# Conjugation phases and the half-filled-shell rule for one-body tensors

## Conventions and statement

A shell of orbital angular momentum $l$ has $2\Omega$ spin-orbitals, $\Omega=2l+1$, with a common radial function. They are labelled $\mu=(m_s,m_l)$ and $\nu=(m_s',m_l')$ and have fermion operators $a_\mu^\dagger$, $a_\mu$. The number operator is $N$. Angular momenta are in units of $\hbar$ and have Condon–Shortley phases. Put

$$\bar\mu=(-m_s,-m_l),\qquad \eta_\mu=(-1)^{1/2-m_s+l-m_l},\qquad\text{so that}\quad \eta_{\bar\mu}=-\eta_\mu .$$

The one-body double tensor of spin rank $\kappa=0,1$ and orbital rank $k=0,\dots,2l$ is $W^{(\kappa k)}_{\pi q}=\sum_{\mu\nu}w_{\mu\nu}a_\mu^\dagger a_\nu$, where

$$w_{\mu\nu}=c\,\eta_\mu\begin{pmatrix}\tfrac12&\kappa&\tfrac12\\-m_s&\pi&m_s'\end{pmatrix}\begin{pmatrix}l&k&l\\-m_l&q&m_l'\end{pmatrix},\qquad c=\sqrt{(2\kappa+1)(2k+1)} .\tag{1}$$

Its reduced matrix elements are defined by

$$\langle SLM_SM_L|W^{(\kappa k)}_{\pi q}|S'L'M_S'M_L'\rangle=(-1)^{S-M_S+L-M_L}\begin{pmatrix}S&\kappa&S'\\-M_S&\pi&M_S'\end{pmatrix}\begin{pmatrix}L&k&L'\\-M_L&q&M_L'\end{pmatrix}(SL\|W^{(\kappa k)}\|S'L').\tag{2}$$

The quasispin operators are

$$Q_+=\tfrac12\sum_\mu\eta_\mu a_\mu^\dagger a_{\bar\mu}^\dagger,\qquad Q_-=Q_+^\dagger,\qquad Q_0=\tfrac12(N-\Omega).\tag{3}$$

A state of $v$ electrons that $Q_-$ annihilates is called a parent state of seniority $v$. The states of $l^n$ and their phases are fixed by

$$|l^n\,v\,t\,M_SM_L\rangle=C\,Q_+^{(n-v)/2}\,|l^v\,v\,t\,M_SM_L\rangle,\qquad C>0,\tag{4}$$

where $C$ normalises the state and $t$ stands for $S$, $L$ and any further label of the parent.

**Conjugation rule.** With the phases (4) and for $\kappa+k>0$,

$$(l^{4l+2-n}vt\|W^{(\kappa k)}\|l^{4l+2-n}v't')=-(-1)^{\kappa+k}(-1)^{(v-v')/2}\,(l^nvt\|W^{(\kappa k)}\|l^nv't').\tag{5}$$

**Half-filled-shell rule.** For even $\kappa+k>0$,

$$(l^{2l+1}vt\|W^{(\kappa k)}\|l^{2l+1}vt')=0 .\tag{6}$$

Problems 1 to 5 prove these rules. Problems 6 and 7 derive from them the inversion of the $^3P$ multiplet between C I and O I.

## Problem 1. Quasispin and seniority

Show that the operators (3) form an angular momentum, and that the states (4) have the quasispin quantum numbers

$$Q=\tfrac12(\Omega-v),\qquad M=\tfrac12(n-\Omega).\tag{7}$$

**Solution.** The terms $\mu$ and $\bar\mu$ of $Q_+$ are equal, because both the factor $\eta$ and the exchange of the two creators change the sign. Hence

$$Q_+=\sum_{m=-l}^{l}P_m,\qquad P_m=(-1)^{l-m}a^\dagger_{1/2,m}a^\dagger_{-1/2,-m}.$$

Pair operators with different $m$ are bilinear in different spin-orbitals and commute. For equal $m$ the anticommutation relations give $[P_m,P_m^\dagger]=n_{1/2,m}+n_{-1/2,-m}-1$, where $n_\mu=a_\mu^\dagger a_\mu$. Summing over the $\Omega$ pairs, and noting that $Q_\pm$ changes the electron number by $\pm2$, we obtain

$$[Q_+,Q_-]=N-\Omega=2Q_0,\qquad [Q_0,Q_\pm]=\pm Q_\pm .$$

The states of the shell therefore fall into quasispin multiplets. A parent is the lowest member of its multiplet, so $-Q=\tfrac12(v-\Omega)$, which is (7). The multiplet contains $n=v,v+2,\dots,2\Omega-v$. The condition $C>0$ makes the matrix elements of $Q_+$ positive, which is the Condon–Shortley convention in quasispin space. The conjugation $n\to4l+2-n$ is the reflection $M\to-M$ within one multiplet.

## Problem 2. Tensors with odd $\kappa+k$

Show that a component $W$ of $W^{(\kappa k)}$ is a quasispin scalar if $\kappa+k$ is odd.

**Solution.** Define the matrix $\varepsilon_{\mu\nu}=\eta_\mu\delta_{\nu\bar\mu}$. It obeys $\varepsilon^T=-\varepsilon$ and $\varepsilon^2=-1$, and $Q_+=\tfrac12\sum\varepsilon_{\mu\nu}a_\mu^\dagger a_\nu^\dagger$. From $[W,a_\nu^\dagger]=\sum_\mu w_{\mu\nu}a_\mu^\dagger$ it follows that

$$[W,Q_+]=\tfrac12\sum_{\mu\nu}(B-B^T)_{\mu\nu}\,a_\mu^\dagger a_\nu^\dagger,\qquad B=w\varepsilon .\tag{8}$$

By (1),

$$B_{\mu\nu}=-\eta_\nu w_{\mu\bar\nu}=-c\,\eta_\mu\eta_\nu\begin{pmatrix}\tfrac12&\kappa&\tfrac12\\-m_s&\pi&-m_s'\end{pmatrix}\begin{pmatrix}l&k&l\\-m_l&q&-m_l'\end{pmatrix}.$$

Exchanging $\mu$ and $\nu$ exchanges the outer columns of both 3j symbols. This gives the factors $(-1)^{1+\kappa}$ and $(-1)^{2l+k}$, so

$$B^T=-(-1)^{\kappa+k}B .\tag{9}$$

For odd $\kappa+k$ the matrix $B$ is symmetric and the commutator (8) vanishes.

The operators of the shell carry a finite-dimensional representation of the quasispin algebra, which acts on them by commutation. Since $W$ conserves the electron number, $[Q_0,W]=0$, and the Casimir operator $Q_-Q_++Q_0(Q_0+1)$ acts on $W$ as a double commutator. Thus $W$ is the zero component of a tensor of quasispin rank $K$ if

$$[Q_-,[Q_+,W]]=K(K+1)\,W .\tag{10}$$

For odd $\kappa+k$ the left side is zero, so $K=0$.

In particular the total spin and the total orbital angular momentum, which are proportional to $W^{(10)}$ and $W^{(01)}$, commute with the quasispin. Parents can therefore be chosen with definite $S,L,M_S,M_L$, and (4) preserves these labels and the phase relations within a term.

## Problem 3. Tensors with even $\kappa+k$

Show that $W$ has quasispin rank $K=1$ if $\kappa+k$ is even and positive.

**Solution.** Now $B$ is antisymmetric, and (8) gives $[Q_+,W]=-\sum B_{\mu\nu}a_\mu^\dagger a_\nu^\dagger$. From $[Q_-,a_\mu^\dagger]=\sum_\tau\varepsilon_{\mu\tau}a_\tau$ we get

$$[Q_-,a_\mu^\dagger a_\nu^\dagger]=\varepsilon_{\mu\nu}+\sum_\tau\left(\varepsilon_{\nu\tau}a_\mu^\dagger a_\tau-\varepsilon_{\mu\tau}a_\nu^\dagger a_\tau\right).$$

Multiply by $-B_{\mu\nu}$ and sum. The two operator terms contribute equally, because $B$ is antisymmetric. With $B\varepsilon=-w$ and $B\varepsilon^T=w$ the result is

$$[Q_-,[Q_+,W]]=2W-\operatorname{tr}w .\tag{11}$$

The trace of (1) is a product of two sums of the form

$$\sum_m(-1)^{j-m}\begin{pmatrix}j&k&j\\-m&q&m\end{pmatrix}=\sqrt{2j+1}\;\delta_{k0}\delta_{q0},$$

so it vanishes for $\kappa+k>0$. Comparison with (10) then gives $K=1$.

For $\kappa=k=0$ the trace does not vanish. Here $W^{(00)}=N/\sqrt{2\Omega}=(2Q_0+\Omega)/\sqrt{2\Omega}$ is the sum of a quasispin vector and a scalar, which is why the rules exclude it. For all other ranks, Problems 2 and 3 combine to

$$(-1)^K=-(-1)^{\kappa+k}.\tag{12}$$

## Problem 4. The conjugation rule

Prove (5), and determine which of its factors depends on the phases chosen for the seniorities.

**Solution.** Fix a parent on each side of the matrix element and apply the Wigner–Eckart theorem in quasispin space. The whole dependence on $n$ lies in one Clebsch–Gordan coefficient. The factors in front of the reduced element in (2) do not depend on $n$, so

$$(l^nvt\|W^{(\kappa k)}\|l^nv't')=\langle Q'M\,K0|QM\rangle\,A,\tag{13}$$

with $A$ independent of $n$. Reversal of all projections gives

$$\langle Q',-M;K0|Q,-M\rangle=(-1)^{Q'+K-Q}\langle Q'M\,K0|QM\rangle .$$

By (7), $Q'-Q=\tfrac12(v-v')$. This is an integer, since $v$ and $v'$ both have the parity of $n$. Inserting (12) for $(-1)^K$ yields (5).

If every state with $n>\Omega$ is multiplied by $(-1)^{\lfloor v/2\rfloor}$, the factor $(-1)^{(v-v')/2}$ drops out of (5) for $n\ne\Omega$. That factor thus belongs to the convention (4). An expectation value is unaffected by the phase of the state, so for diagonal elements the sign $-(-1)^{\kappa+k}$ is independent of convention.

## Problem 5. The half-filled shell

Prove (6), and find how elements between equal seniorities depend on $n$.

**Solution.** At $n=2l+1$ the two sides of (5) contain the same matrix element. It must vanish if the sign factor is $-1$, which is the case for even $\kappa+k>0$ and $v=v'$. This proves (6). The triangle condition in (13) with $K=1$ allows $|v-v'|=0$ or $2$. In the half-filled shell the nonzero elements of an even tensor therefore have $|v-v'|=2$.

For general $n$ and $Q=Q'>0$, the coefficient in (13) is $\langle QM\,10|QM\rangle=M/\sqrt{Q(Q+1)}$. Dividing by its value for the parent, $M=-Q$, gives for even $\kappa+k>0$ and $v<2l+1$

$$(l^nvt\|W^{(\kappa k)}\|l^nvt')=\frac{2l+1-n}{2l+1-v}\,(l^vvt\|W^{(\kappa k)}\|l^vvt').\tag{14}$$

These elements are linear in $n$ and pass through zero at the middle of the shell. For odd $\kappa+k$ the coefficient in (13) is $\delta_{QQ'}$, so the elements are diagonal in $v$ and independent of $n$.

## Problem 6. Spin–orbit matrices of $p^2$ and $p^4$

Let $H_{\rm so}=\zeta\sum_i\mathbf s_i\cdot\mathbf l_i$, and put $\sigma=+1$ for $p^2$ and $\sigma=-1$ for $p^4$. Show that, in the bases $(^3P_0,{}^1S_0)$, $(^3P_1)$ and $(^3P_2,{}^1D_2)$ and with suitable phases of the parents,

$$H_{J=0}=\zeta\begin{pmatrix}-\sigma&\sqrt2\\ \sqrt2&0\end{pmatrix},\qquad H_{J=1}=-\frac{\sigma\zeta}{2},\qquad H_{J=2}=\sigma\zeta\begin{pmatrix}\tfrac12&\tfrac1{\sqrt2}\\ \tfrac1{\sqrt2}&0\end{pmatrix}.\tag{15}$$

**Solution.** For a $p$ electron the reduced elements of $\mathbf s$ and $\mathbf l$ are $\sqrt{3/2}$ and $\sqrt6$. Their product is 3, which equals $c$ for $\kappa=k=1$. Hence

$$H_{\rm so}=\zeta\sum_q(-1)^qW^{(11)}_{q,-q},$$

a combination of components of an even tensor. The coefficients that couple $S$ and $L$ to $J$ do not depend on $n$, so (5), (6) and (14) hold for the elements of $H_{\rm so}$.

Antisymmetry gives $p^2$ the terms $^3P$, $^1D$ and $^1S$. The $^1S$ state is proportional to $Q_+$ acting on the empty shell and has $v=0$. The operator $Q_-$ conserves $S$ and $L$, and the empty shell has $S=L=0$. It therefore annihilates $^3P$ and $^1D$, which have $v=2$. Applying $Q_+$ to these 15 states gives all 15 states of $p^4$.

The one-electron operator $\mathbf s\cdot\mathbf l$ has the eigenvalues $\tfrac12$ for $j=\tfrac32$ and $-1$ for $j=\tfrac12$. The antisymmetric $jj$-coupled states of $p^2$ thus give the eigenvalues of each block:

| $J$ | $(j_1,j_2)$ | Eigenvalues of $H_{\rm so}/\zeta$ | Trace | Determinant |
|---|---|---|---|---|
| 0 | $(\tfrac12,\tfrac12)$, $(\tfrac32,\tfrac32)$ | $-2$, $1$ | $-1$ | $-2$ |
| 1 | $(\tfrac12,\tfrac32)$ | $-\tfrac12$ | $-\tfrac12$ | $-\tfrac12$ |
| 2 | $(\tfrac12,\tfrac32)$, $(\tfrac32,\tfrac32)$ | $-\tfrac12$, $1$ | $\tfrac12$ | $-\tfrac12$ |

In the $LS$ basis the diagonal element of a singlet is zero, because spin rank 1 cannot connect $S=0$ with $S=0$. The trace is then the diagonal element of $^3P_J$. In each two-dimensional block the determinant is minus the squared modulus of the off-diagonal element. Choosing the phases of the $^3P$ and $^1D$ parents to make both off-diagonal elements of $H_{\rm so}/\zeta$ positive gives (15) with $\sigma=+1$.

For $p^4$ use (5) with $\kappa+k=2$. All elements among $^3P$ and $^1D$ have $v=v'=2$ and change sign. The element between $^3P_0$ and $^1S_0$ has $v-v'=2$ and keeps its sign. This is (15) with $\sigma=-1$.

## Problem 7. The ground multiplets of C I and O I

Model neutral carbon and oxygen by the single configurations $2p^2$ and $2p^4$ outside closed shells. The model Hamiltonian consists of $H_{\rm so}$ with $\zeta>0$ and of electrostatic term energies $0$, $\Delta_D$ and $\Delta_S$ for $^3P$, $^1D$ and $^1S$. Energies are given as wave numbers, and the following values are assumed model parameters.

| Model | $\zeta$ (cm⁻¹) | $\Delta_D$ (cm⁻¹) | $\Delta_S$ (cm⁻¹) |
|---|---|---|---|
| C I | 30 | 10000 | 25000 |
| O I | 150 | 16000 | 40000 |

Show that the $^3P$ multiplet is normal in C I and inverted in O I, and find its levels.

**Solution.** To first order in $\zeta$ the energies are the $^3P_J$ diagonal elements of (15), namely $-\sigma\zeta$, $-\sigma\zeta/2$ and $\sigma\zeta/2$ for $J=0,1,2$. They have the Landé form

$$E_J^{(1)}=\frac\lambda2\,[J(J+1)-4],\qquad \lambda=\frac{\sigma\zeta}{2}.\tag{16}$$

Thus $\lambda$ is 15.0 cm⁻¹ in the carbon model and -75.0 cm⁻¹ in the oxygen model. The energy rises with $J$ in the first and falls with $J$ in the second. For the intervening configuration $2p^3$, rule (6) makes the first-order splitting of every term of definite seniority zero.

To include the mixing of terms, add $\Delta_S$ and $\Delta_D$ to the singlet diagonal elements of (15) and take the lower root of each quadratic:

$$E_0=\tfrac12\left[\Delta_S-\sigma\zeta-\sqrt{(\Delta_S+\sigma\zeta)^2+8\zeta^2}\right],\qquad E_1=-\tfrac12\sigma\zeta,$$

$$E_2=\tfrac12\left[\Delta_D+\tfrac12\sigma\zeta-\sqrt{(\Delta_D-\tfrac12\sigma\zeta)^2+2\zeta^2}\right].\tag{17}$$

The off-diagonal elements enter squared, so the convention-dependent factor in (5) does not affect the energies. At equal term energies, the levels of $p^4$ follow from those of $p^2$ by $\zeta\to-\zeta$. Measured from the lowest level of each model, the energies in cm⁻¹ are:

| Level | C I, from (16) | C I, from (17) | O I, from (16) | O I, from (17) |
|---|---|---|---|---|
| $^3P_0$ | 0 | 0 | 225.0 | 224.6 |
| $^3P_1$ | 15.00 | 15.07 | 150.0 | 150.7 |
| $^3P_2$ | 45.00 | 45.03 | 0 | 0 |

For $\zeta\ll\Delta_D,\Delta_S$, expansion of (17) to second order gives $E_0\approx-\sigma\zeta-2\zeta^2/\Delta_S$ and $E_2\approx\tfrac12\sigma\zeta-\zeta^2/(2\Delta_D)$. The first-order terms reverse under conjugation, while the second-order terms lower both levels in both atoms. To first order in $\zeta$ the interval ratio is therefore

$$\rho=\frac{E_2-E_1}{E_1-E_0}\approx2\left[1-\sigma\zeta\left(\frac1{2\Delta_D}+\frac4{\Delta_S}\right)\right].$$

It lies below the Landé value 2 for $p^2$ and above it for $p^4$. The roots (17) give 1.987 for the carbon model and 2.040 for the oxygen model.

With the mixing included, the order is $E_0<E_1<E_2$ in the C I model and $E_2<E_1<E_0$ in the O I model. The ground level changes from $^3P_0$ to $^3P_2$ although $\zeta$ is positive in both, because the spin–orbit tensor $W^{(11)}$ takes the conjugation sign $-1$ between states of equal seniority.

The signed coupling $\sigma\zeta$ carries the $^3P_J$ levels in the figure from the inverted order of $p^4$ on the left to the normal order of $p^2$ on the right, with the term energies held at $\Delta_D$ = 10000 cm⁻¹ and $\Delta_S$ = 25000 cm⁻¹. The range extends far beyond the $\zeta$ of either model to make the mixing with the singlets visible. The Landé energies (16) change sign under conjugation, whereas the roots (17) for $J=0$ and $J=2$ bend below these straight lines on both sides.

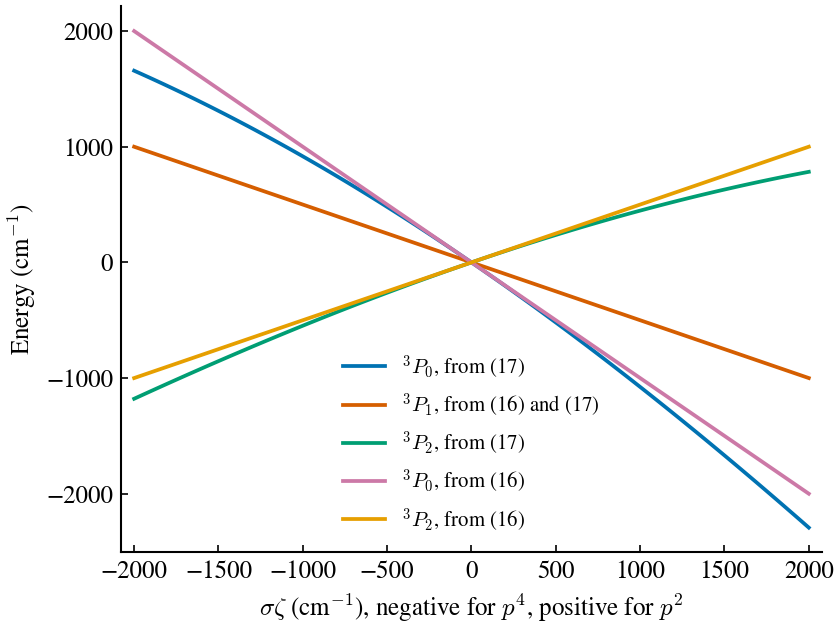

